Dear Katrin,

The generalised Einstein relation ties the diffusion constant D of the electrons in your copper line to their mobility μ. Its familiar metallic form, D/μ = 2E_F/(3e), assumes that the electrons do not interact beyond their mean electrostatic field. Below I drop that assumption to first order in the Coulomb repulsion.

WHERE THE ASSUMPTION ENTERS

Electrons carry charge −e, with e > 0. The temperature T is uniform, and the density n varies so slowly that each small region can be treated as a uniform gas. Let φ be the mean electrostatic potential and ζ the chemical potential, with −eφ left out of it. The particle current density J follows the gradient of the electrochemical potential ζ − eφ:

J = −(σ/e²) ∇(ζ − eφ)

Since ζ depends on position through n, and the field is E = −∇φ,

J = −(σ/e²)(dζ/dn) ∇n − (σ/e) E

The first term is −D∇n. The second is −nμE, with σ = neμ. Hence

D = (σ/e²) dζ/dn  and  D/μ = (n/e) dζ/dn

Nothing so far requires independent electrons. The assumption enters when ζ(n) is taken from the ideal gas. For a parabolic band of mass m in three dimensions, n = N_c F_1/2(η), where η = ζ₀/kT, N_c = 2(mkT/2πħ²)^(3/2), and F_j is the Fermi integral normalised by 1/Γ(j+1). The subscript 0 marks the ideal gas. Then

D₀/μ = (kT/e) F_1/2(η)/F_−1/2(η)

which tends to 2E_F/(3e) for kT ≪ E_F. Here E_F = ħ²k_F²/2m and k_F = (3π²n)^(1/3).

THE FIRST CORRECTION

Let the electrons repel each other through e²/(4πε₀r), on a smooth positive background and with both spins equally occupied. The mean field of electrons and background is already in φ. To first order in e², what remains is exchange: antisymmetry keeps electrons of equal spin apart and so lowers their Coulomb energy. At fixed n and T, the free energy density shifts by the average of this energy over the ideal gas:

u_x = −(e²/ε₀) ∫∫ d³k d³k′/(2π)⁶ · f(k) f(k′)/|k − k′|²

Here f is the Fermi function. Integrating over both directions gives

u_x = −(e²/8π⁴ε₀) ∫∫ dk dk′ k k′ L f(k) f(k′),  L = ln|(k + k′)/(k − k′)|

The exchange part of the chemical potential is ζ_x = (∂u_x/∂n)_T. To find it, shift ζ₀ slightly. Because f depends on ħ²k²/2m − ζ₀,

k ∂f/∂ζ₀ = −(m/ħ²) ∂f/∂k

Insert this in ∂u_x/∂ζ₀ and integrate by parts over k. A symmetric strip around k = k′ is cut out and then shrunk to zero, so that its edge terms vanish. The derivative now acts on L:

k′ ∂L/∂k = 2k′²/(k′² − k²)

The rest of the integrand is symmetric in k and k′, so this factor may be averaged with its mirror image 2k²/(k² − k′²). The average is 1. With K = ∫ f dk, taken from 0 to ∞,

∂u_x/∂ζ₀ = −(e²m/4π⁴ε₀ħ²) K²

The same step applied to n = (1/π²) ∫ k² f dk gives ∂n/∂ζ₀ = (m/π²ħ²) K. Dividing the two,

ζ_x = −(e²/4π²ε₀) K

Now put ζ = ζ₀ + ζ_x into the Einstein relation:

D/μ = (D₀/μ)(1 − δ),  δ = −∂ζ_x/∂ζ₀ = (e²/4π²ε₀) ∂K/∂ζ₀

For kT ≪ E_F, ∂K/∂ζ₀ becomes dk/dE at the Fermi energy, which is m/(ħ²k_F). With the free-electron mass and the Bohr radius a₀ = 4πε₀ħ²/(me²), this gives

δ₀ = 1/(π a₀ k_F)

The sign has a simple reading. Exchange lowers the energy cost of crowding electrons together, so, at the same conductivity, a given density gradient drives a weaker diffusion current. The conductivity cancels from D/μ, so the correction to this ratio needs no knowledge of the scattering time.

YOUR LINE AT 300 K

I replace the copper by a model metal: a free-electron gas of assumed density n = 8.5 × 10²² cm⁻³, with the free-electron mass and no screening by ion cores. The numbers below belong to this model.

Fermi wave number: k_F = 13.6 nm⁻¹
Fermi energy: E_F = 7.05 eV
Ideal ratio: 2E_F/(3e) = 4.70 V
Exchange correction: δ₀ = 0.442

Temperature enters through t = kT/E_F. At fixed density, the Sommerfeld expansion gives ζ₀ = E_F[1 − (π²/12)t²] to order t². It then multiplies the ideal ratio by 1 + (π²/12)t² and δ₀ by 1 + (π²/6)t². At 300 K the two added terms are 1.11 × 10⁻⁵ and 2.21 × 10⁻⁵. Each is less than a thousandth of δ₀, so the correction that matters here is the Coulomb one. With both thermal terms kept,

D/μ = 2.62 V

Exchange therefore takes 44.2 per cent off the ideal ratio. This is the first-order term, with higher powers of e² left out by premise. It is not a small fraction, so it should not be read as the full effect of the interactions.

The density dependence shows what a small correction would require. Since k_F grows as n^(1/3), δ₀ falls as n^(−1/3). To bring it down to 1/10, the density would have to rise by a factor of 86.5.

The correction shrinks only slowly as the electrons are packed more densely, and it reaches 1/10 far to the right of the model metal. The curve shows δ₀ against n on a logarithmic density scale, with the free-electron mass held fixed and kT ≪ E_F. The vertical line marks the model density of 8.5 × 10²² cm⁻³.

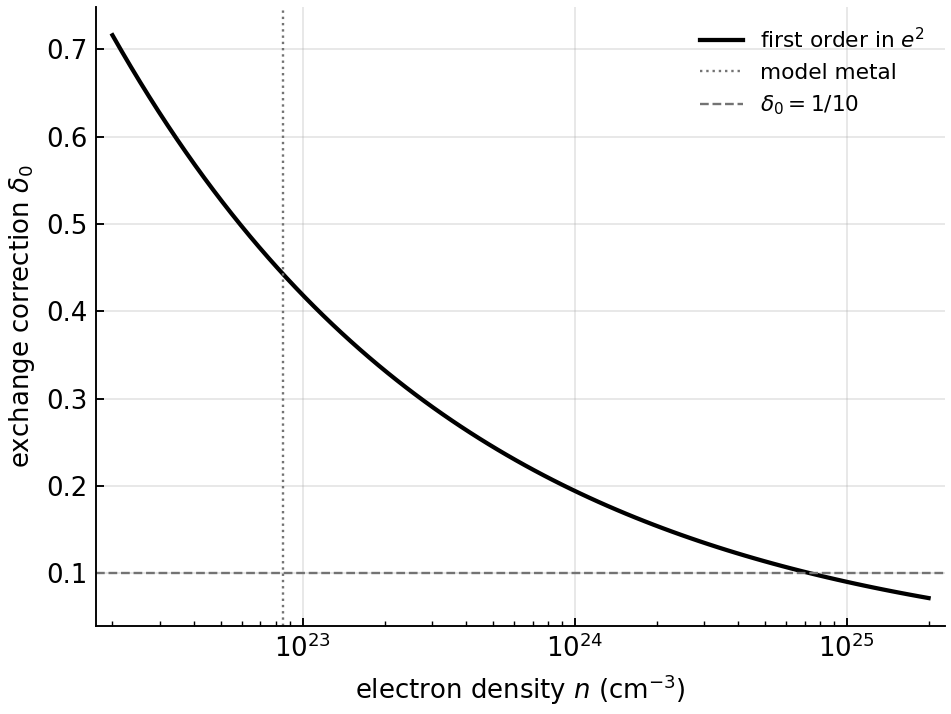

WHAT IT DOES TO A DIFFUSION CONSTANT

Suppose you read a conductivity of 5 × 10⁷ S/m, a figure I have made up for illustration. With the model density, σ = neμ gives a mobility of 36.7 cm²/(V s). The ideal relation turns this into D₀ = 173 cm²/s. The corrected relation gives D = 96.2 cm²/s. The conductivity and the mobility are the same in both lines. What changes is the conversion factor dζ/dn.

So when you convert a conductivity into a diffusion constant, keep D = (σ/e²) dζ/dn as the starting point. Replacing dn/dζ by the ideal density of states 3n/(2E_F) is a separate step, and in this model it raises D by a factor of 1.79 over the first-order result.

Yours,
Jonas